Dear colleague,

Take an atom of mass $M$ moving along one coordinate $x$ in a potential $V(x)$. The well lies at $x<0$, with $V=0$ and curvature $M\omega_0^2$ at its bottom. Near the barrier top at $x=0$, $V\simeq V_b-\tfrac12M\omega_b^2x^2$. I write $\beta=1/k_BT$ and ask you to grant three premises.

- The surroundings keep the well in thermal equilibrium but exert no friction during a crossing.
- An atom that has crossed does not return, so the well is metastable.
- $V_b$ is large compared with $k_BT$, $\hbar\omega_0$ and $\hbar\omega_b$, and we expand the action to second order about its stationary paths.

The partition function is a sum over paths of period $\beta\hbar$ in imaginary time $\tau$:

$$Z=\oint\mathcal Dx\,e^{-S/\hbar},\qquad S=\int_0^{\beta\hbar}\left[\tfrac12M\dot x^2+V(x)\right]d\tau .$$

The free energy is $F=-\beta^{-1}\ln Z$, and $k$ denotes the escape rate over one barrier.

## Problem 1. The crossover temperature

*Find the temperature at which the first Matsubara mode about the barrier top turns unstable.*

**Solution.** The constant path $x=0$ is stationary. Expand a neighbouring path in the Matsubara frequencies $\nu_n=2\pi n/\beta\hbar$:

$$x(\tau)=u_0+\sqrt2\sum_{n\ge1}\left(u_n\cos\nu_n\tau+v_n\sin\nu_n\tau\right).$$

The modes are orthogonal over one period, so to second order

$$\frac S\hbar=\beta V_b+\frac{\beta M}{2}\left[-\omega_b^2u_0^2+\sum_{n\ge1}\lambda_n\left(u_n^2+v_n^2\right)\right],\qquad \lambda_n=\nu_n^2-\omega_b^2 .$$

The static mode $u_0$ is unstable at every temperature. The other modes are stable as long as the smallest eigenvalue, $\lambda_1$, is positive. On cooling, it changes sign at $\nu_1=\omega_b$, that is, at

$$\boxed{k_BT_0=\frac{\hbar\omega_b}{2\pi}}\tag{1}$$

In terms of this temperature, $\lambda_1=\omega_b^2\left[(T/T_0)^2-1\right]$.

## Problem 2. The imaginary part of the free energy

*Evaluate $\operatorname{Im}F$ for $T>T_0$.*

**Solution.** Paths near the bottom of the well give the oscillator partition function

$$Z_0=\frac{1}{2\sinh(\beta\hbar\omega_0/2)} .$$

Their action has the form found in Problem 1, with $V_b$ replaced by zero and $-\omega_b^2$ by $\omega_0^2$. The path measure therefore cancels when we divide the barrier contribution $Z_b$ by $Z_0$, and each pair $(u_n,v_n)$ leaves a factor $(\nu_n^2+\omega_0^2)/\lambda_n$.

The Gaussian integral over $u_0$ diverges at the barrier, and we define it by continuation. The contour comes from the well along the real axis and turns at the top into the direction of steepest descent, $u_0=iy$ with $y>0$. The convention is to take this branch, which gives $\operatorname{Im}F<0$ for a decaying state. The imaginary leg covers half a Gaussian, so its ratio to the static integral in the well is

$$\frac{i\int_0^\infty e^{-\beta M\omega_b^2y^2/2}\,dy}{\int_{-\infty}^\infty e^{-\beta M\omega_0^2y^2/2}\,dy}=\frac i2\,\frac{\omega_0}{\omega_b}.$$

Collecting the factors gives

$$\frac{Z_b}{Z_0}=\frac i2\,\frac{\omega_0}{\omega_b}\,e^{-\beta V_b}\prod_{n\ge1}\frac{1+\omega_0^2/\nu_n^2}{1-\omega_b^2/\nu_n^2}.$$

Euler's products are $\prod_n(1+z^2/\pi^2n^2)=\sinh z/z$ and $\prod_n(1-z^2/\pi^2n^2)=\sin z/z$. Use the first with $z=\beta\hbar\omega_0/2$ and the second with $z=\beta\hbar\omega_b/2$, and the ratio $\omega_0/\omega_b$ cancels. To first order in $|Z_b|/Z_0$, the logarithm of $Z=Z_0+Z_b$ then yields

$$\operatorname{Im}F=-\frac{\operatorname{Im}Z_b}{\beta Z_0}=-\frac1{2\beta}\,\frac{\sinh(\beta\hbar\omega_0/2)}{\sin(\beta\hbar\omega_b/2)}\,e^{-\beta V_b}.\tag{2}$$

## Problem 3. The rate above the crossover

*Compute $k$ from the thermal flux over the barrier, and find the factor that connects it with $\operatorname{Im}F$.*

**Solution.** Outgoing states in an energy interval $dE$ carry the flux $dE/2\pi\hbar$ times their occupation $e^{-\beta E}/Z_0$. With the transmission probability $P(E)$,

$$k=\frac1{2\pi\hbar Z_0}\int P(E)\,e^{-\beta E}\,dE .\tag{3}$$

In keeping with the quadratic expansion, we treat the barrier as a parabola at all energies. Kemble's formula for a parabolic barrier is $P=1/(1+e^{-z})$, where now $z=2\pi(E-V_b)/\hbar\omega_b$. Put $\theta=T_0/T$, so that $\beta(E-V_b)=\theta z$. The substitution $t=e^{-z}$ gives Euler's beta integral:

$$\int_{-\infty}^\infty\frac{e^{-\theta z}}{1+e^{-z}}\,dz=\int_0^\infty\frac{t^{\theta-1}}{1+t}\,dt=\frac{\pi}{\sin\pi\theta}.$$

It converges for $0<\theta<1$, which is the stability condition of Problem 1. Insert $dE=\hbar\omega_b\,dz/2\pi$ and $\pi\theta=\beta\hbar\omega_b/2$ into (3), and compare with (2):

$$\boxed{k=\frac{\omega_b}{2\pi}\,\frac{\sinh(\beta\hbar\omega_0/2)}{\sin(\beta\hbar\omega_b/2)}\,e^{-\beta V_b}=-\frac{\beta\omega_b}{\pi}\operatorname{Im}F\qquad(T>T_0)}\tag{4}$$

For $\hbar\to0$ this becomes the classical rate $k_{\rm cl}=(\omega_0/2\pi)e^{-\beta V_b}$. Since $\sinh z>z$ and $0<\sin z<z$ for $0<z<\pi$, we have $k>k_{\rm cl}$ at every $T>T_0$.

The activation energy that you would read from the local slope of an Arrhenius plot of (4) is

$$E_a=-\frac{\partial\ln k}{\partial\beta}=V_b-\frac{\hbar\omega_0}{2}\coth\frac{\beta\hbar\omega_0}{2}+\frac{\hbar\omega_b}{2}\cot\frac{\beta\hbar\omega_b}{2}.\tag{5}$$

On the same interval $z\coth z>1$ and $z\cot z<1$, so $E_a<V_b$.

## Problem 4. The factor below the crossover

*Find which energies carry the escape for $T<T_0$, relate $k$ to $\operatorname{Im}F$ there, and compare the two factors at $T_0$.*

**Solution.** Below the top, and for $W\gg\hbar$, the WKB transmission is $P\simeq e^{-W/\hbar}$, with

$$W(E)=2\int\sqrt{2M(V-E)}\,dx,\qquad \tau_p(E)=-\frac{dW}{dE}=2\int\sqrt{\frac{M}{2(V-E)}}\,dx .$$

Both integrals run between the turning points, and $\tau_p$ is the period of an oscillation in the inverted potential $-V$. At the top, $\tau_p=2\pi/\omega_b$. I add the premise that $\tau_p$ grows monotonically and without bound as $E$ falls from $V_b$ to zero.

The WKB exponent $-W/\hbar-\beta E$ in (3) has the derivative $\tau_p/\hbar-\beta$. For $T>T_0$ this is positive at all $E<V_b$, so the exponent has no stationary point below the top. For $T<T_0$ the exponent has a maximum below the top, at the energy where $\tau_p=\beta\hbar$. The orbit with this period is the instanton.

The escape then proceeds from quasi-bound levels. Their complex energies are $E_j-i\hbar\Gamma_j/2$, where $\Gamma_j$ is the decay rate, and we take the widths $\hbar\Gamma_j$ small compared with the level spacing and with $k_BT$. To first order in the widths,

$$Z=\sum_je^{-\beta E_j}\left(1+\frac{i\beta\hbar\Gamma_j}{2}\right),\qquad \operatorname{Im}F=-\frac\hbar2\,\frac{\sum_j\Gamma_je^{-\beta E_j}}{\sum_je^{-\beta E_j}} .$$

The last fraction is the thermally averaged decay rate, so

$$\boxed{k=-\frac2\hbar\operatorname{Im}F\qquad(T<T_0)}\tag{6}$$

At $T_0$, equation (1) gives $\beta\omega_b/\pi=2/\hbar$. The factors in (4) and (6) therefore agree at the crossover.

## Problem 5. A barrier between two sites

*For two sites a distance $a$ apart, take $V=V_b(1-4x^2/a^2)^2$ between them. Find the frequencies, verify the premise on the period, and find a condition on how close to $T_0$ you may use (4).*

**Solution.** The second derivatives at $x=0$ and $x=-a/2$ give

$$\omega_b=\frac4a\sqrt{\frac{V_b}{M}},\qquad \omega_0=\sqrt2\,\omega_b .\tag{7}$$

With $y=2x/a$ and $s=\sqrt{E/V_b}$, we have $V-E=V_b(1-s-y^2)(1+s-y^2)$. The substitution $y=\sqrt{1-s}\,\sin\varphi$ turns the period into

$$\tau_p=\frac4{\omega_b}\sqrt{\frac2{1+s}}\;K\!\left(\frac{1-s}{1+s}\right),\qquad K(m)=\int_0^{\pi/2}\frac{d\varphi}{\sqrt{1-m\sin^2\varphi}} .$$

At $s=1$ this equals $2\pi/\omega_b$. Both the square root and $K$ increase as $s$ falls, and $K$ diverges as $s\to0$, so the premise of Problem 4 holds.

Now take a path made of the first Matsubara pair, with $r^2=u_1^2+v_1^2$. The average of $x^4$ over a period is $3r^4/2$, and so

$$\frac S\hbar=\beta\left[V_b+\tfrac12M\lambda_1r^2+\frac{24V_b}{a^4}\,r^4\right].$$

The quartic term keeps the integral over this pair finite at $\lambda_1=0$. The divergence of (2) and (4) at $T_0$ thus comes from dropping it. In the Gaussian weight $\langle r^4\rangle=8/(\beta M\lambda_1)^2$, and with (7) the mean of this dropped term in $S/\hbar$ is

$$\eta=\frac{3}{4\beta V_b\left[(T/T_0)^2-1\right]^2}.\tag{8}$$

The quadratic treatment of this pair, and with it (4), requires $\eta\ll1$.

## Problem 6. Hydrogen on a model Cu(001) surface

*Model the surface as a rigid square lattice of equivalent sites, joined by the barrier of Problem 5. Take an assumed spacing $a$ = 0.25 nm and an assumed barrier $V_b$ = 0.2 eV. Use the same potential for H (1.008 amu) and D (2.014 amu). Take the vibrations across the path to be the same at site and saddle, and successive hops to be uncorrelated. Find the crossover temperatures, the hopping rates above them and the diffusion coefficient.*

**Solution.** The transverse vibrations multiply the flux and $Z_0$ in (3) by the same factor, so (4) applies to each exit from a site. All the numbers below rest on the assumed parameters and belong to the model.

For H, equation (7) gives $\hbar\omega_b$ = 46.1 meV and $\hbar\omega_0$ = 65.2 meV, so that $V_b/\hbar\omega_0$ = 3.07. By (1) and (7), $T_0\propto M^{-1/2}$. The crossover lies at **85.1 K for H** and at **60.2 K for D**.

Equations (4), (5) and (8) give the following values, which refer to H except in the isotope ratio.

| $T$ (K) | $k_{\rm H}$ (1/s) | $k_{\rm H}/k_{\rm cl}$ | $k_{\rm H}/k_{\rm D}$ | $E_a$ (meV) | $\eta$ |
|---|---|---|---|---|---|
| 300 | 1.01 × 10¹⁰ | 1.47 | 1.71 | 180 | 7.43 × 10⁻⁴ |
| 200 | 3.38 × 10⁸ | 2.35 | 2.15 | 171 | 0.00316 |
| 150 | 1.34 × 10⁷ | 4.47 | 2.94 | 162 | 0.0109 |
| 120 | 6.54 × 10⁵ | 10.4 | 4.53 | 150 | 0.0397 |

In every row $\eta$ is below 1/20, and it is smaller for D because its $T_0$ is lower. The isotope ratio exceeds its classical value $\sqrt{M_{\rm D}/M_{\rm H}}$ = 1.41 and grows from row to row on cooling. If you took the Arrhenius slope at 120 K for the barrier height, you would underestimate $V_b$ by 25 percent, although that temperature lies above the crossover.

The rates (4) bend upward from the straight classical lines on cooling, H more strongly than D, as you can see in the Arrhenius plot for $V_b$ = 0.2 eV and $a$ = 0.25 nm. The two classical lines are parallel, so the widening gap between the isotopes is a quantum effect. At 120 K, near the cold end of the plot, the rate for H is 10.4 times its classical value.

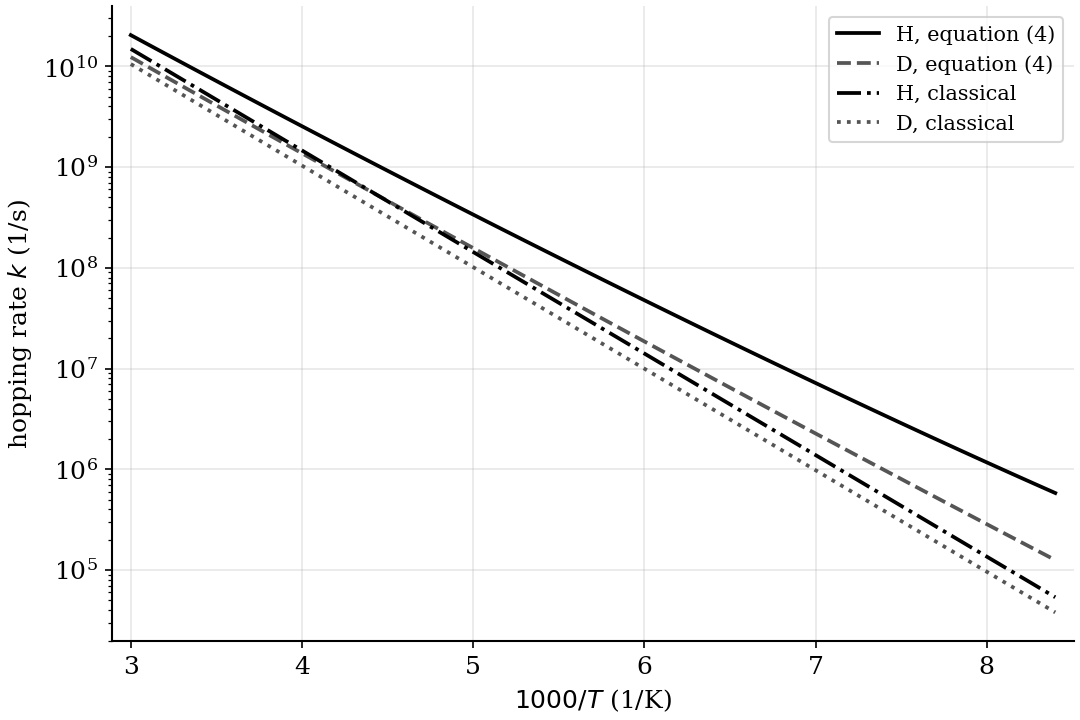

Each site has four exits, so the atom leaves it at the rate $4k$. Uncorrelated hops give the mean square displacement $4ka^2t$ after a time $t$. In two dimensions the diffusion coefficient $D_s$ is defined by setting this equal to $4D_st$, so

$$D_s=ka^2=\frac{a^2\omega_b}{2\pi}\,\frac{\sinh(\beta\hbar\omega_0/2)}{\sin(\beta\hbar\omega_b/2)}\,e^{-\beta V_b}.$$

For H on the model surface, you would find $D_s$ = 6.34 × 10⁻⁶ cm²/s at 300 K and $D_s$ = 4.09 × 10⁻¹⁰ cm²/s at 120 K.